# Reading a macrospin from one reversal

A model element of the Mn-based low-moment Heusler kind is reversed in 0.2 ns. From two components of the total effective field and one heat you will infer its moment, damping and gyromagnetic ratio.

## Model and readings

The sublattices are taken to be locked together, so the element is one moment of fixed length $M$ along the unit vector $\mathbf m$. Thermal noise and spin-transfer torques are left out. With $\gamma>0$ in rad s$^{-1}$ T$^{-1}$ and Gilbert damping $\alpha>0$,

$$\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B+\alpha\,\mathbf m\times\dot{\mathbf m},\qquad \mathbf B=-\frac1M\frac{\partial E}{\partial\mathbf m}.$$

Here $E(\mathbf m,t)$ is the magnetic energy, and $\mathbf B$ is the total effective field, internal plus applied.

In run 1, $\mathbf m$ turns by $\pi$ along a great circle at uniform angular speed. The following values are made up for this exercise, in the form a macrospin calculation would report them.

| Reading | Value | Rounding half-width |
|---|---|---|
| Field normal to the plane of rotation, $B_n$ | 89.2 mT | 0.05 mT |
| Field along the motion, $B_t$ | 0.71 mT | 0.005 mT |
| Heat of run 1, $Q$ | 3.50 meV | 0.005 meV |

The duration $\tau$ is set exactly.

## Step 1: where the heat comes from

**Stop and predict.** Which part of the field does work on the moment: the part along $\dot{\mathbf m}$, or the part along $\mathbf m\times\dot{\mathbf m}$?

Take the cross product of $\mathbf m$ with the equation of motion. Since $\mathbf m\cdot\dot{\mathbf m}=0$, the field perpendicular to $\mathbf m$ is

$$\mathbf B_\perp=\frac{1}{\gamma}\left(\alpha\,\dot{\mathbf m}+\mathbf m\times\dot{\mathbf m}\right).$$

The energy changes at the rate $\dot E=\partial E/\partial t-M\mathbf B\cdot\dot{\mathbf m}$. The term $\partial E/\partial t$ is the power supplied from outside, so the power not stored in $E$ is the heat rate:

$$P=M\,\mathbf B\cdot\dot{\mathbf m}=\frac{\alpha M}{\gamma}\,|\dot{\mathbf m}|^2 .$$

The part along $\dot{\mathbf m}$ does the work. The other part is perpendicular to the velocity and does none.

## Step 2: the least heat

**Stop and predict.** At fixed $\tau$, does a fast middle section with slow ends cost more or less heat than uniform motion?

The Cauchy–Schwarz inequality gives

$$\int_0^\tau|\dot{\mathbf m}|^2dt\;\ge\;\frac1\tau\left(\int_0^\tau|\dot{\mathbf m}|\,dt\right)^2\ge\frac{\pi^2}{\tau}.$$

The second inequality holds because the shortest path between opposite points of the unit sphere has length $\pi$. Hence

$$\boxed{Q\ge\frac{\alpha M\pi^2}{\gamma\tau}}$$

Equality requires constant speed and a path of length $\pi$, which is half a great circle. Uneven speed therefore costs more. Run 1 meets both conditions, so its heat equals the bound.

## Step 3: invert the readings

**Stop and predict.** Could more heat readings, taken at other durations, separate $\alpha$ from $M$?

They could not. For every known trajectory the heat is $\alpha M/\gamma$ times a known integral, so heat readings fix this one combination. The field components supply the missing information. In run 1 $|\dot{\mathbf m}|=\pi/\tau$, and the expression for $\mathbf B_\perp$ gives

$$B_n=\frac{\pi}{\gamma\tau},\qquad B_t=\frac{\alpha\pi}{\gamma\tau},\qquad Q=\pi M B_t .$$

The third relation is the constant tangential force $MB_t$ acting over the angle $\pi$. Solving in turn,

$$\gamma=\frac{\pi}{\tau B_n},\qquad \alpha=\frac{B_t}{B_n},\qquad M=\frac{Q}{\pi B_t}.$$

The readings yield

- $\gamma$ = 1.7610 × 10¹¹ rad s$^{-1}$ T$^{-1}$
- $\alpha$ = 0.007960
- $M$ = 2.514 × 10⁻¹⁹ J/T, or 2.711 × 10⁴ Bohr magnetons

## Step 4: carry the errors through

Assume that the three rounding errors are independent and uniformly distributed over their intervals. A uniform error of half-width $h$ has variance

$$\frac1{2h}\int_{-h}^{h}x^2\,dx=\frac{h^2}{3}.$$

The relative standard uncertainty of a reading $X$ is then $r_X=h_X/(\sqrt3\,X)$. This gives 0.032% for $B_n$, 0.41% for $B_t$ and 0.082% for $Q$.

Write $\varepsilon_X=\delta X/X$ for a relative error. Differentiating the logarithms of the three solutions gives, to first order,

$$\varepsilon_\gamma=-\varepsilon_n,\qquad \varepsilon_\alpha=\varepsilon_t-\varepsilon_n,\qquad \varepsilon_M=\varepsilon_Q-\varepsilon_t .$$

**Stop and predict.** If the reading of $B_t$ is too high, what happens to $\alpha$ and to $M$?

The inferred $\alpha$ rises and the inferred $M$ falls. Averaging products of the errors, with independent readings, gives the covariance matrix of the relative errors in the order $(\gamma,\alpha,M)$:

$$C=\begin{pmatrix} r_n^2&r_n^2&0\\ r_n^2&r_n^2+r_t^2&-r_t^2\\ 0&-r_t^2&r_t^2+r_Q^2\end{pmatrix}.$$

The square roots of the diagonal, multiplied by the inferred values, are the standard uncertainties:

| Parameter | Standard uncertainty | Relative |
|---|---|---|
| $\gamma$ | 5.7 × 10⁷ rad s$^{-1}$ T$^{-1}$ | 0.032% |
| $\alpha$ | 3.2 × 10⁻⁵ | 0.41% |
| $M$ | 1.0 × 10⁻²¹ J/T | 0.41% |

The correlation coefficient of $\alpha$ and $M$ is

$$\rho=\frac{-r_t^2}{\sqrt{(r_n^2+r_t^2)(r_t^2+r_Q^2)}},$$

which equals −0.977.

## Step 5: the combination that sets the bound

**Stop and predict.** Is $K=\alpha M/\gamma$ known better or worse than $\alpha$ and $M$ separately?

Add the errors before squaring them:

$$\varepsilon_K=\varepsilon_\alpha+\varepsilon_M-\varepsilon_\gamma=\varepsilon_Q .$$

Both field errors cancel. The same cancellation appears in the values, since $K=Q\tau/\pi^2$. The result is $K$ = 0.0709 meV ns with a relative uncertainty of 0.082%, which is smaller than that of either $\alpha$ or $M$. Treating the three parameter errors as independent would give $\sqrt{2r_n^2+2r_t^2+r_Q^2}$, or 0.58%, which is too large by a factor of 7.1.

The least heat at another duration $\tau'$ is $\pi^2K/\tau'=Q\tau/\tau'$. For $\tau'$ = 0.5 ns it is 1.40 meV, with a standard uncertainty of 0.0012 meV.

## Step 6: test the inference on a second run

Run 2 follows a great circle in the same time $\tau$, but starts and stops smoothly:

$$\theta(t)=\pi\sin^2\!\left(\frac{\pi t}{2\tau}\right).$$

Its heat, also made up for the exercise, is $Q_2$ = 4.32 meV with rounding half-width 0.005 meV.

**Stop and predict.** What heat does run 1 imply for run 2?

The angular speed is $\dot\theta=(\pi^2/2\tau)\sin(\pi t/\tau)$, so

$$\int_0^\tau\dot\theta^2dt=\frac{\pi^4}{8\tau},\qquad \frac{Q_2}{Q}=\frac{\pi^2}{8}.$$

The predicted heat is 4.318 meV. It differs from the reading by less than the combined rounding limit $(1+\pi^2/8)h_Q$, so the two runs agree.

The heat rate of run 2 vanishes at both ends and peaks halfway at 2.47 times the constant rate of run 1. Plotted is $P=K\dot\theta^2$ over the reversal for both runs, with $\tau$ = 0.2 ns and $K$ = 0.0709 meV ns from run 1. The area under each line is the heat of that run, and for run 2 the excess in the middle outweighs the saving at the ends.

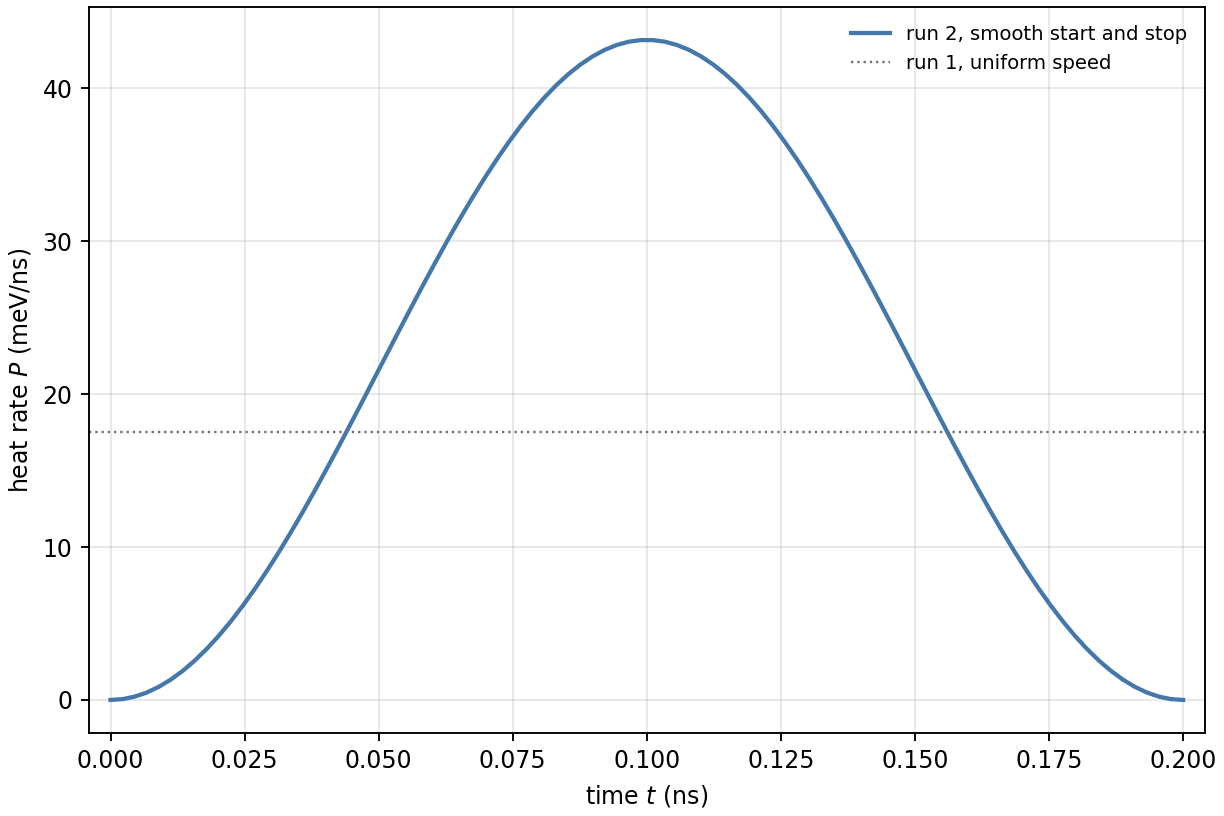

Now suppose that the path of run 2 were unknown. The bound still turns its heat into an upper limit:

$$K\le\frac{Q_2\tau}{\pi^2}.$$

With $Q_2$ at the top of its rounding interval, the limit is 0.0876 meV ns. The value from run 1 lies below it. Mistaking run 2 for uniform motion would turn this limit into an estimate and, with $\alpha$ and $\gamma$ held fixed, would overstate $M$ by the factor $\pi^2/8$, or 1.234.